# Peaking factor of a collisionless tube source

## 1. Premises and definitions

1. A straight circular tube of radius $a$, length $L$ and cross-section $A=\pi a^2$ joins a reservoir to a vacuum. The flow is steady.
2. Molecules of mass $m$ entering the tube have the Maxwell distribution of a gas at rest, with number density $n$ and temperature $T$.
3. In the tube and beyond it there are no intermolecular collisions and no external forces, so paths are straight.
4. The wall re-emits each incident molecule at the point of impact, with the cosine law, independently of the incoming direction. It releases no gas of its own.
5. All surfaces beyond the exit absorb what strikes them, so nothing returns.

Axial lengths are measured in diameters: $x=z/2a$, with $z$ the distance from the entrance. The exit lies at $x=\ell=L/2a$. The polar angle $\theta$ is measured from the axis.

Let $\dot N$ be the number of molecules leaving the exit per unit time, and $I(\theta)$ the number per unit time and unit solid angle of their direction of flight. The transmission probability $W$ is the fraction of entering molecules that leave by the exit. The **peaking factor** is

$$\kappa=\frac{\pi I(0)}{\dot N}.\tag{1}$$

The aim is to show that $\kappa=1/W$ and to evaluate $W$.

## 2. Radiance and the thin aperture

The radiance $B$ is the number of molecules, of all speeds, per unit time, unit solid angle and unit area normal to their direction. For a phase-space density $f$ it is $B=\int_0^\infty f\,v^3\,dv$. By Liouville's theorem and premise 3, $B$ is constant along a straight ray between surfaces.

For the Maxwell distribution,

$$B_0=n\left(\frac{m}{2\pi k_BT}\right)^{3/2}\int_0^\infty v^3e^{-mv^2/2k_BT}\,dv=\frac{n\bar v}{4\pi},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.\tag{2}$$

A radiance independent of direction is the cosine law. Since $\int\cos\theta\,d\Omega=\pi$ over a hemisphere, it carries a flux density $\pi B$. The flux density into the entrance is thus $J_0=\pi B_0=n\bar v/4$.

A thin aperture ($L=0$) presents the projected area $A\cos\theta$, so

$$I_{\rm ap}(\theta)=B_0A\cos\theta,\qquad \dot N_{\rm ap}=\pi B_0A.\tag{3}$$

Its peaking factor is 1. Hence $\kappa$ compares the axial intensity of a source with that of a cosine source of the same total flow.

## 3. Geometric probabilities

**Overlap.** Two discs of radius $a$ with centres $2as$ apart overlap in two equal circular segments. The overlap, as a fraction of $A$, is

$$G(s)=\frac4\pi\int_s^1\sqrt{1-t^2}\,dt=\frac2\pi\left(\arccos s-s\sqrt{1-s^2}\right),\tag{4}$$

with $G=0$ for $s\ge1$.

**Cross-section to cross-section.** Over an axial distance $x$, a ray at angle $\theta$ moves sideways by $2as$, where $s=x\tan\theta$. The fraction $G(s)$ of such rays misses the wall. Averaging with the cosine-law weight $d(\sin^2\theta)$ gives the probability of free passage:

$$F(x)=\int_{\theta=0}^{\pi/2}G(x\tan\theta)\,d(\sin^2\theta)=\frac4\pi\int_0^1\frac{s^2\sqrt{1-s^2}}{s^2+x^2}\,ds.$$

The second form follows from $\sin^2\theta=s^2/(s^2+x^2)$ and an integration by parts. Write $s^2=(s^2+x^2)-x^2$ in the numerator and use

$$\int_0^1\frac{\sqrt{1-s^2}}{s^2+x^2}\,ds=\frac\pi2\left(\frac{\sqrt{1+x^2}}{x}-1\right)$$

to obtain

$$F(x)=1+2x^2-2x\sqrt{1+x^2}=\left(\sqrt{1+x^2}-x\right)^2.\tag{5}$$

**Entrance to wall.** A wall ring of width $dx$ has area $2\pi a\,dz=4\pi a^2\,dx$. It receives $-J_0AF'(x)\,dx$ molecules per unit time directly from the entrance. The flux density on it is $J_0S(x)$, where

$$S(x)=-\frac{F'(x)}{4}=\frac{F(x)}{2\sqrt{1+x^2}},\qquad S(0)=\tfrac12.\tag{6}$$

Cosine-law exchange between two area elements a distance $R$ apart is proportional to $\cos\theta_1\cos\theta_2\,dA_1dA_2/\pi R^2$, with the angles taken from their normals. This is symmetric in the two elements. So $S(x)$ is also the probability that a molecule leaving the wall crosses a given cross-section at distance $x$ before its next impact.

**Wall to wall.** The probability of landing in a ring $dx$ at distance $x$ is $S(x)-S(x+dx)=K(x)\,dx$, with

$$K(x)=-S'(x)=1-\frac{x\,(2x^2+3)}{2(1+x^2)^{3/2}}\quad(x\ge0),\qquad K(-x)=K(x).\tag{7}$$

By (5) and (6), $S$ is positive and decreasing, so $K>0$.

## 4. Wall flux and total flow

Let $J_0\psi(x)$ be the flux density striking the wall. By premise 4 the same flux density leaves it, with radiance $B_0\psi(x)$. Arrivals come from the entrance or from other rings, which gives Clausing's equation:

$$\psi(x)=S(x)+\int_0^\ell K(x-x')\,\psi(x')\,dx'.\tag{8}$$

Integrating (7) gives

$$\int_0^\ell K(x-x')\,dx'=1-\sigma(x),\qquad \sigma(x)=S(x)+S(\ell-x).\tag{9}$$

Since $\sigma\ge2S(\ell)>0$, the integral operator in (8) is a contraction in the maximum norm. The solution is therefore unique and is reached by iteration. Every term of the iteration is positive, so $\psi>0$.

Adding (8) to its mirror image shows that $\psi(x)+\psi(\ell-x)$ solves the same equation with source $\sigma$ in place of $S$. By (9) the constant 1 does so too. Uniqueness gives

$$\psi(x)+\psi(\ell-x)=1,\qquad 0<\psi<1.\tag{10}$$

The outflow consists of the molecules that pass freely and those that come from the wall:

$$\dot N=\pi B_0A\,W,\qquad W=F(\ell)+4\int_0^\ell S(\ell-x)\,\psi(x)\,dx.\tag{11}$$

From (6), $4\int_0^\ell S\,dx=1-F(\ell)$. With (10) this yields $F(\ell)<W<1$ for $L>0$.

## 5. Intensity on and near the axis

The intensity is $\cos\theta$ times the integral of the radiance over the exit plane. Trace each ray of a given direction backwards from the exit. Let $2as$ be the distance to the wall along its projection on that plane. The fraction of the exit area with a distance greater than $2as$ is $G(s)$, so $s$ has the density $-G'(s)=(4/\pi)\sqrt{1-s^2}$.

Put $q=\ell\tan\theta$. Rays with $s>q$ come from the reservoir and carry $B_0$. Rays with $s<q$ start on the wall at $x=\ell-s\cot\theta$ and carry $B_0\psi(x)$. Therefore

$$I(\theta)=B_0A\cos\theta\left[G(q)+\frac4\pi\int_0^{\min(q,1)}\sqrt{1-s^2}\;\psi(\ell-s\cot\theta)\,ds\right].\tag{12}$$

Inserting $0<\psi<1$ gives

$$G(q)\,I_{\rm ap}(\theta)\le I(\theta)\le I_{\rm ap}(\theta).\tag{13}$$

As $\theta\to0$, $G\to1$ and the bounds meet:

$$I(0)=B_0A=\frac{n\bar vA}{4\pi}.\tag{14}$$

The axial intensity does not depend on $L$, because rays parallel to the axis do not meet the wall.

**Angular condition.** For small $q$, $G=1-4q/\pi+O(q^3)$. By (10) the mean of $\psi$ over the tube is $1/2$, so the wall term in (12) is $2q/\pi+O(q^3)$. Thus

$$I(\theta)=I(0)\cos\theta\left[1-\frac{2q}{\pi}+O(q^3)\right].$$

A receiver centred on the axis reads (14) in the limit where its acceptance angle satisfies $\theta\ll1$ and $\ell\tan\theta\ll1$.

**Distance condition.** Take a small surface on the axis, normal to it, at a distance $r$ beyond the exit. It sees the entrance within a cone of half-angle $\alpha_1$ and the exit within $\alpha_2$, where $\tan\alpha_1=a/(r+L)$ and $\tan\alpha_2=a/r$. The radiance is $B_0$ inside the inner cone and lies between 0 and $B_0$ between the cones. The flux density $j$ then lies between $\pi B_0\sin^2\alpha_1$ and $\pi B_0\sin^2\alpha_2$:

$$\frac{r^2}{(r+L)^2+a^2}\le\frac{r^2j}{B_0A}\le\frac{r^2}{r^2+a^2}.$$

Hence $j\to I(0)/r^2$ in the far field, $r\gg L$ and $r\gg a$.

## 6. The peaking factor

Insert (11) and (14) in (1):

$$\boxed{\;\kappa=\frac{\pi B_0A}{\pi B_0A\,W}=\frac1W\;}\tag{15}$$

This holds for any $L/a$ under premises 1–5. It has three consequences.

- Equations (8) and (11) contain $\ell$ as their single parameter, so $\kappa$ is independent of $n$, $T$ and $m$.
- For the same reservoir, (13) shows that the tube exceeds the aperture's intensity in no direction. The peaking comes from the loss of off-axis flow.
- For the same total flow, gas and temperature, the tube needs the reservoir density $n/W$. If premise 3 still holds at that density, its axial intensity is $1/W$ times the aperture's.

## 7. Two-sided bounds on W

Write $\langle y_1,y_2\rangle=\int_0^\ell y_1y_2\,dx$, and define the symmetric operator

$$(Dy)(x)=y(x)-\int_0^\ell K(x-x')\,y(x')\,dx'.$$

By (9) and the symmetry of $K$,

$$\langle y,Dy\rangle=\int_0^\ell\sigma y^2\,dx+\frac12\int_0^\ell\!\!\int_0^\ell K(x-x')\,[y(x)-y(x')]^2\,dx\,dx'\ \ge\int_0^\ell\sigma y^2\,dx.\tag{16}$$

Put $\psi=\tfrac12+\chi$. By (10), $\chi$ is odd about the midpoint of the tube. Equations (8) and (11) become

$$D\chi=g,\qquad g(x)=\tfrac12\,[S(x)-S(\ell-x)],\qquad W=\tfrac12[1+F(\ell)]-4\langle g,\chi\rangle.$$

Take the trial function $cu$, with $u=\ell/2-x$ and $c$ a constant. By (9), $Du=\sigma u+\int_0^\ell K(x-x')(x'-x)\,dx'$. Integration by parts gives $\int_0^x tK(t)\,dt=\tfrac14[1-F(x)]-xS(x)$, and so

$$Du=\ell\,g+\tfrac14\,[F(x)-F(\ell-x)].\tag{17}$$

The error $\varepsilon=\chi-cu$ satisfies $D\varepsilon=\rho$, with the known residual $\rho=g-c\,Du$. Expanding $\langle\varepsilon,D\varepsilon\rangle$ gives

$$\langle g,\chi\rangle=2c\langle g,u\rangle-c^2\langle u,Du\rangle+\langle\varepsilon,D\varepsilon\rangle.$$

The choice $c=\langle g,u\rangle/\langle u,Du\rangle$ minimises the last term. Then

$$W=W_+-4\langle\varepsilon,D\varepsilon\rangle,\qquad W_+=\tfrac12[1+F(\ell)]-4\,\frac{\langle g,u\rangle^2}{\langle u,Du\rangle}.\tag{18}$$

By (16), $\langle\varepsilon,D\varepsilon\rangle\ge0$. The Cauchy–Schwarz inequality and (16) also give

$$\langle\varepsilon,D\varepsilon\rangle^2=\langle\varepsilon,\rho\rangle^2\le\int_0^\ell\sigma\varepsilon^2\,dx\int_0^\ell\frac{\rho^2}{\sigma}\,dx\le\langle\varepsilon,D\varepsilon\rangle\int_0^\ell\frac{\rho^2}{\sigma}\,dx.$$

Therefore

$$W_-\le W\le W_+,\qquad W_-=W_+-4\int_0^\ell\frac{\rho^2}{\sigma}\,dx.\tag{19}$$

Both bounds are built from single integrals of known functions.

## 8. Illustration: N₂ entering a pump

A chamber holds N₂ ($m$ = 28 amu) at $T$ = 300 K and pressure $P$ = 10⁻⁴ Pa. A pipe with $a$ = 20 mm and $L$ = 200 mm leads to a pump, so $L/a$ = 10 and $\ell$ = 5.0. The pipe wall is modelled by premise 4 and the pump by premise 5.

The density is $n=P/k_BT$ = 2.41 × 10¹⁶ m⁻³ and the mean speed is $\bar v$ = 476 m/s. With an assumed hard-sphere diameter $d$ = 0.4 nm, the model's mean free path in the chamber is $1/(\sqrt2\,\pi d^2n)$ = 58 m. This is more than a hundred pipe lengths, and premise 3 is adopted on that basis.

Equation (5) gives $F(\ell)$ = 0.00980. Quadrature gives $\langle g,u\rangle$ = 0.47688, $\langle u,Du\rangle$ = 2.8978 and, for the integral term in (19), $W_+-W_-$ = 3.2 × 10⁻⁴. From (18), (19) and (15),

0.1907 ≤ $W$ ≤ 0.1910, and 5.236 ≤ $\kappa$ ≤ 5.245.

The table uses (3), (11) and (14), with $W=W_+$ for the pipe.

| Quantity | Thin aperture of area $A$ | Pipe |
|---|---|---|
| Total flow $\dot N$ (s⁻¹) | 3.61 × 10¹⁵ | 6.90 × 10¹⁴ |
| Axial intensity $I(0)$ (s⁻¹ sr⁻¹) | 1.15 × 10¹⁵ | 1.15 × 10¹⁵ |
| $I(0)/\dot N$ (sr⁻¹) | 0.318 | 1.67 |
| Peaking factor $\kappa$ | 1 | 5.24 |

The pipe delivers 19.1 % of the aperture's flow to the pump at the same axial intensity. Its axial intensity per unit total flow is 5.24 times the aperture's.

The polar angle $\theta$ is varied in the figure, which shows the pipe's intensity (12) for $\ell$ = 5.0, with the approximation $\psi\approx\tfrac12+cu$, between the two bounds (13). Pipe and aperture agree on the axis, but the pipe's intensity falls steeply away from it, and this loss of off-axis flow is the peaking. Beyond $\theta$ = 11.3°, where $q=1$, no molecule passes freely and all the intensity comes from the wall.

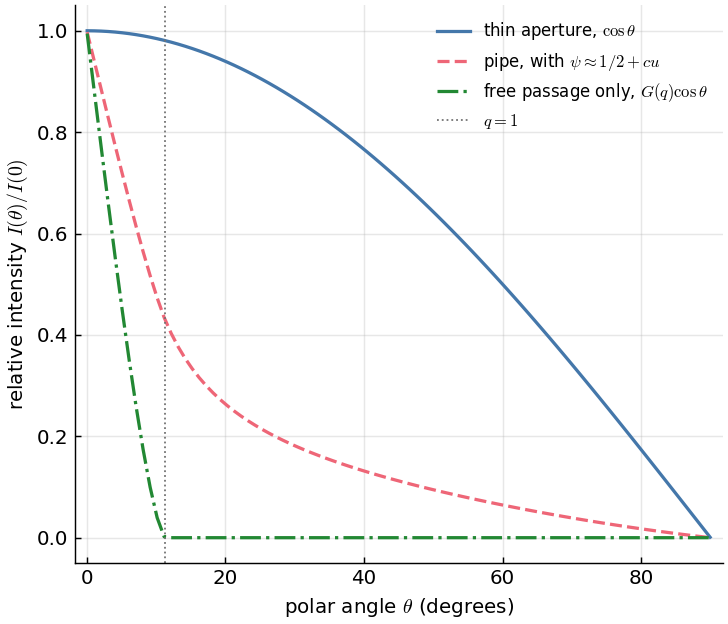

